\section{Premises and conventions}

A point-of-use filter removes agglomerates from an alumina polishing slurry. The retained agglomerates build a cake on the upstream face of the filter medium, and the cake adds to the resistance against flow. The task is to find the time $t$ needed to collect a filtrate volume $V$ at constant pressure difference. The model rests on the following premises.

\begin{enumerate}
\item The filter is flat, with area $A$, and the flow is one-dimensional, perpendicular to the face. Gravity is left out.
\item The slurry consists of agglomerates, which the filter retains completely, and a carrier fluid, which passes. The carrier fluid is water with its dissolved additives and the fine, well-dispersed alumina particles. It is Newtonian, with constant viscosity $\mu$.
\item The feed has a constant composition. It holds a mass $c_\mathrm{s}$ of agglomerate solids per volume of slurry. Agglomerates reach the cake with the flow alone: they neither settle nor get swept off the cake.
\item All constituents are incompressible, and their volumes add.
\item The cake is incompressible. Its permeability $k$, its mobile-fluid volume fraction $\varepsilon$ and its mass $\rho_\mathrm{c}$ of retained solids per cake volume are the same at every depth, at every time and at every pressure. The deposited solids are at rest, and $\rho_\mathrm{c}>c_\mathrm{s}$.
\item The flow through cake and medium obeys Darcy's law at each instant. The medium has a constant resistance $R_\mathrm{m}>0$, with the unit m$^{-1}$; it is filled with carrier fluid from the start and does not clog inside.
\item The pressure difference $\Delta p>0$ between the slurry and the downstream side of the medium is constant. The slurry upstream of the cake has a uniform pressure.
\item At $t=0$ there is no cake, and $V=0$.
\end{enumerate}

The volume $V$ counts the fluid that has left the medium. The superficial velocity $q$ is the volume flow of fluid divided by the full area $A$, positive in the direction of filtration.

\section{Step 1: solids deposited per filtrate volume}

Let the cake have thickness $L$ when the filtrate volume is $V$. The slurry consumed up to then has been divided into filtrate and cake. Since volumes add, the consumed slurry had the volume $V+AL$. Its agglomerate solids are now in the cake, so
\begin{equation}
c_\mathrm{s}\,(V+AL)=\rho_\mathrm{c}AL .
\label{eq:solids}
\end{equation}
Collecting the terms in $AL$ gives
\begin{equation}
AL=\frac{c_\mathrm{s}}{\rho_\mathrm{c}-c_\mathrm{s}}\,V .
\label{eq:cakevolume}
\end{equation}
The cake volume is proportional to the filtrate volume. The deposited mass is $\rho_\mathrm{c}AL$, and its ratio to $V$ is therefore a constant:
\begin{equation}
c\equiv\frac{\rho_\mathrm{c}AL}{V}
=\frac{\rho_\mathrm{c}c_\mathrm{s}}{\rho_\mathrm{c}-c_\mathrm{s}}
=\frac{c_\mathrm{s}}{1-c_\mathrm{s}/\rho_\mathrm{c}} .
\label{eq:c}
\end{equation}
The two concentrations have different reference volumes: $c_\mathrm{s}$ refers to slurry, $c$ to filtrate. Their difference comes from the slurry volume that stays behind as cake. Equation~\eqref{eq:c} shows that $c>c_\mathrm{s}$, and that $c/c_\mathrm{s}$ tends to 1 when $c_\mathrm{s}/\rho_\mathrm{c}$ tends to 0.

\section{Step 2: one velocity for the whole stack}

Let $x$ be the depth measured in the direction of flow. Inside the cake, conservation of the incompressible mobile fluid reads
\begin{equation}
\frac{\partial\varepsilon}{\partial t}+\frac{\partial q}{\partial x}=0 .
\end{equation}
The cake is incompressible, so the first term is zero, and $q$ does not depend on $x$. The medium is filled with incompressible fluid, so the same velocity passes through it and leaves it. Hence, at each instant,
\begin{equation}
q=\frac{1}{A}\frac{\mathrm{d}V}{\mathrm{d}t}
\label{eq:q}
\end{equation}
holds throughout cake and medium. The velocity changes with time, but at a given time cake and medium act as two resistances in series.

\section{Step 3: pressure drop across the cake}

Darcy's law in the cake is
\begin{equation}
-\frac{\partial p}{\partial x}=\frac{\mu q}{k} .
\end{equation}
The right-hand side is the same at every depth. Integration over the thickness $L$ gives the pressure drop
\begin{equation}
\Delta p_\mathrm{c}=\frac{\mu q L}{k} .
\label{eq:darcycake}
\end{equation}
The thickness can be replaced by the deposited mass per area, which is $\rho_\mathrm{c}L=cV/A$ by equation~\eqref{eq:c}. Define the specific cake resistance
\begin{equation}
r\equiv\frac{1}{k\rho_\mathrm{c}} ,
\label{eq:r}
\end{equation}
with the unit m/kg. It is constant because $k$ and $\rho_\mathrm{c}$ are constant. Then $L/k=r\rho_\mathrm{c}L=rcV/A$, and
\begin{equation}
\Delta p_\mathrm{c}=\mu\,\frac{rcV}{A}\,q .
\label{eq:dpc}
\end{equation}
The cake resistance $rcV/A$ has the unit m$^{-1}$, like $R_\mathrm{m}$, and grows in proportion to the filtrate volume.

\section{Step 4: the rate equation}

The medium resistance is defined by
\begin{equation}
\Delta p_\mathrm{m}=\mu R_\mathrm{m}q .
\label{eq:dpm}
\end{equation}
The two pressure drops add up to the applied difference:
\begin{equation}
\Delta p=\Delta p_\mathrm{c}+\Delta p_\mathrm{m}
=\mu\left(\frac{rcV}{A}+R_\mathrm{m}\right)q .
\label{eq:sum}
\end{equation}
Inserting equation~\eqref{eq:q} and solving for the flow rate gives
\begin{equation}
\frac{\mathrm{d}V}{\mathrm{d}t}
=\frac{A\,\Delta p}{\mu\left(rcV/A+R_\mathrm{m}\right)} .
\label{eq:rate}
\end{equation}
The flow rate depends on the volume already filtered, and it falls as $V$ grows. Its initial value, without cake, is
\begin{equation}
Q_0=\frac{A\,\Delta p}{\mu R_\mathrm{m}} .
\label{eq:Q0}
\end{equation}

\section{Step 5: integration at constant pressure}

The denominator in equation~\eqref{eq:rate} is positive, so the variables can be separated:
\begin{equation}
\mathrm{d}t=\frac{\mu}{A\,\Delta p}
\left(\frac{rcV}{A}+R_\mathrm{m}\right)\mathrm{d}V .
\end{equation}
All quantities except $V$ are constant, including $\Delta p$. Integrating from the clean filter, $V=0$ at $t=0$, with $V'$ as the integration variable, gives
\begin{equation}
t=\frac{\mu}{A\,\Delta p}\int_0^V
\left(\frac{rcV'}{A}+R_\mathrm{m}\right)\mathrm{d}V' .
\end{equation}
The first term integrates to $\frac{1}{2}\,rcV^2/A$ and the second to $R_\mathrm{m}V$. The result is the parabolic filtration law:
\begin{equation}
\boxed{\;
t=\frac{\mu rc}{2\,\Delta p\,A^2}\,V^2+\frac{\mu R_\mathrm{m}}{A\,\Delta p}\,V
\;}
\label{eq:law}
\end{equation}
The quadratic term is the time spent against the cake resistance, and the linear term is the time spent against the medium. The factor 1/2 arises because the cake resistance rises linearly from zero, so that its average over the collected volume is half its final value.

The law also shows how the time scales. For a fixed volume, $t$ is inversely proportional to $\Delta p$, because $r$ and $R_\mathrm{m}$ do not depend on pressure. Doubling the area at fixed volume and pressure divides the cake term by 4 and halves the medium term.

\section{Step 6: the straight line}

Dividing equation~\eqref{eq:law} by $V>0$ gives
\begin{equation}
\frac{t}{V}=a+bV,\qquad
a=\frac{\mu R_\mathrm{m}}{A\,\Delta p},\qquad
b=\frac{\mu rc}{2\,\Delta p\,A^2} .
\label{eq:line}
\end{equation}
A plot of $t/V$ against $V$ is a straight line. Its intercept belongs to the medium and its slope to the cake:
\begin{equation}
R_\mathrm{m}=\frac{A\,\Delta p}{\mu}\,a,\qquad
r=\frac{2\,\Delta p\,A^2}{\mu c}\,b .
\label{eq:recover}
\end{equation}
Two readings $(V_1,t_1)$ and $(V_2,t_2)$ with different positive volumes fix the line:
\begin{equation}
b=\frac{t_2/V_2-t_1/V_1}{V_2-V_1},\qquad
a=\frac{t_1}{V_1}-bV_1 .
\label{eq:twopoint}
\end{equation}

Differentiating equation~\eqref{eq:law} yields a second straight line,
\begin{equation}
\frac{\mathrm{d}t}{\mathrm{d}V}=a+2bV .
\label{eq:derivative}
\end{equation}
It has the same intercept but twice the slope. Data in the form of reciprocal flow rate must therefore be evaluated with $2b$ as the slope, and data in the form $t/V$ with $b$.

The clock may also start late, at time $t_0$, when a volume $V_0$ has already passed. Integrating equation~\eqref{eq:derivative} from $V_0$ to $V$ gives $t-t_0=a(V-V_0)+b(V^2-V_0^2)$. Division by $V-V_0$ leaves
\begin{equation}
\frac{t-t_0}{V-V_0}=a+b\,(V+V_0) .
\label{eq:late}
\end{equation}
This form requires constant pressure from $t_0$ onward. The pressure before $t_0$ may have varied, because the resistance at $t_0$ depends on $V_0$ and not on the time taken to reach it.

\section{Step 7: volume and flow rate as functions of time}

The cake resistance equals the medium resistance when $rcV/A=R_\mathrm{m}$. This condition defines a characteristic volume $V_\mathrm{e}$, and division by $Q_0$ defines a characteristic time $\tau$:
\begin{equation}
V_\mathrm{e}=\frac{AR_\mathrm{m}}{rc},\qquad
\tau=\frac{V_\mathrm{e}}{Q_0}=\frac{\mu R_\mathrm{m}^2}{rc\,\Delta p} .
\label{eq:scales}
\end{equation}
With $v=V/V_\mathrm{e}$, equation~\eqref{eq:law} becomes
\begin{equation}
\frac{t}{\tau}=v+\frac{v^2}{2} .
\label{eq:scaled}
\end{equation}
Multiplying by 2 and adding 1 completes the square:
\begin{equation}
(1+v)^2=1+\frac{2t}{\tau} .
\label{eq:square}
\end{equation}
Since $1+v$ is positive, the positive root applies:
\begin{equation}
V(t)=V_\mathrm{e}\left(\sqrt{1+\frac{2t}{\tau}}-1\right) .
\label{eq:Vt}
\end{equation}
Its derivative is the flow rate
\begin{equation}
Q(t)=\frac{\mathrm{d}V}{\mathrm{d}t}
=\frac{Q_0}{\sqrt{1+2t/\tau}}=\frac{Q_0}{1+v} .
\label{eq:Qt}
\end{equation}

Two limits follow from equation~\eqref{eq:Vt}. For $t/\tau\to0$, the ratio $V/t$ tends to $Q_0$: the medium sets the flow. For $t/\tau\to\infty$,
\begin{equation}
\frac{V}{\sqrt{t}}\to V_\mathrm{e}\sqrt{\frac{2}{\tau}}
=A\sqrt{\frac{2\Delta p}{\mu rc}} .
\end{equation}
The medium resistance has dropped out, and the volume grows as the square root of time.

The filtrate volume first follows the straight-line growth set by the medium, then bends over to the square-root law of the cake, and stays below both limits throughout. The curves show $V/V_\mathrm{e}$ from equation~\eqref{eq:Vt} and its two limits against $t/\tau$, on logarithmic axes. In these scaled variables no parameter is left to be fixed, so the same curves hold for every filter that meets the premises.

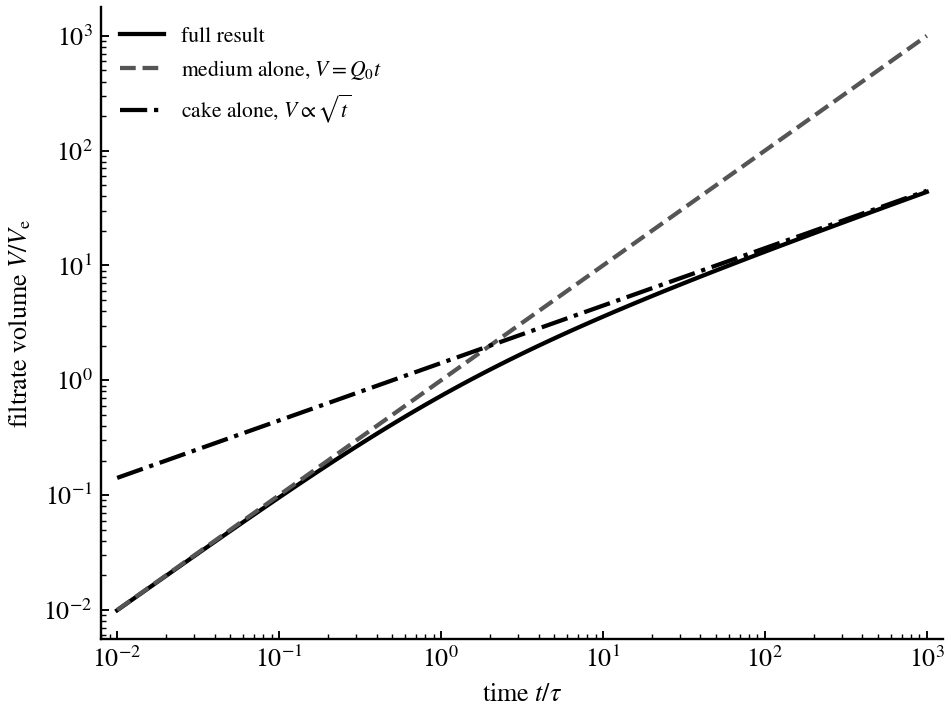

A rule for exchanging the filter can be stated through the flow rate. Let the filter be exchanged when $Q$ has fallen to a fraction $f$ of $Q_0$, with $0<f<1$. Equation~\eqref{eq:Qt} then requires $1+v=1/f$. With equation~\eqref{eq:square} this gives
\begin{equation}
V_f=V_\mathrm{e}\left(\frac1f-1\right),\qquad
t_f=\frac{\tau}{2}\left(\frac{1}{f^2}-1\right) .
\label{eq:exchange}
\end{equation}
At that moment the medium takes the pressure drop $\mu R_\mathrm{m}fQ_0/A=f\Delta p$, and the cake takes the remaining $(1-f)\Delta p$.

\section{Numerical illustration: alumina agglomerates on a point-of-use filter}

A model filter has an area of 0.1 m$^2$ and runs at a constant pressure difference of 20 kPa. It is to be exchanged when the flow rate has fallen to the fraction $f=$ 0.3 of its initial value. The following parameters are assumed for the model:

\begin{itemize}
\item carrier-fluid viscosity $\mu=$ 0.0015 Pa\,s,
\item medium resistance $R_\mathrm{m}=$ 2 × 10¹¹ m$^{-1}$,
\item specific cake resistance $r=$ 10¹² m/kg,
\item agglomerate solids in the slurry $c_\mathrm{s}=$ 0.1 kg/m$^3$,
\item retained solids per cake volume $\rho_\mathrm{c}=$ 1000 kg/m$^3$.
\end{itemize}

The results below are those of this model filter.

\textbf{Deposited mass.} Equation~\eqref{eq:c} gives $c=$ 0.100010 kg/m$^3$ of filtrate.

\textbf{Characteristic values.} Equation~\eqref{eq:Q0} gives an initial flow rate of 6.67 cm$^3$/s. From equation~\eqref{eq:scales}, the cake resistance equals the medium resistance at $V_\mathrm{e}=$ 0.200 m$^3$, and the characteristic time is $\tau=$ 29997 s.

\textbf{Course of the filtration.} Equations~\eqref{eq:law} and~\eqref{eq:rate} give these values:

\begin{center}
\begin{tabular}{cccc}
$V$ (m$^3$) & $t$ (s) & $t/V$ (s/m$^3$) & $Q$ (cm$^3$/s)\\
\hline
0.1 & 1.88 × 10⁴ & 1.88 × 10⁵ & 4.44\\
0.2 & 4.50 × 10⁴ & 2.25 × 10⁵ & 3.33\\
0.4 & 1.20 × 10⁵ & 3.00 × 10⁵ & 2.22
\end{tabular}
\end{center}

\textbf{Reading the line backwards.} The first and last rows, inserted in equation~\eqref{eq:twopoint}, give a slope $b=$ 3.75 × 10⁵ s/m$^6$ and an intercept $a=$ 1.50 × 10⁵ s/m$^3$. Equation~\eqref{eq:recover} turns these into $r=$ 1.00 × 10¹² m/kg and $R_\mathrm{m}=$ 2.00 × 10¹¹ m$^{-1}$, the values that were put in.

\textbf{Exchange of the filter.} Equation~\eqref{eq:exchange} gives a filtrate volume $V_f=$ 0.467 m$^3$ and a running time $t_f=$ 1.52 × 10⁵ s, or 42.1 h. The flow rate is then 2 cm$^3$/s. The cake has the thickness $cV_f/(A\rho_\mathrm{c})=$ 0.467 mm and takes 14 kPa of the applied pressure difference.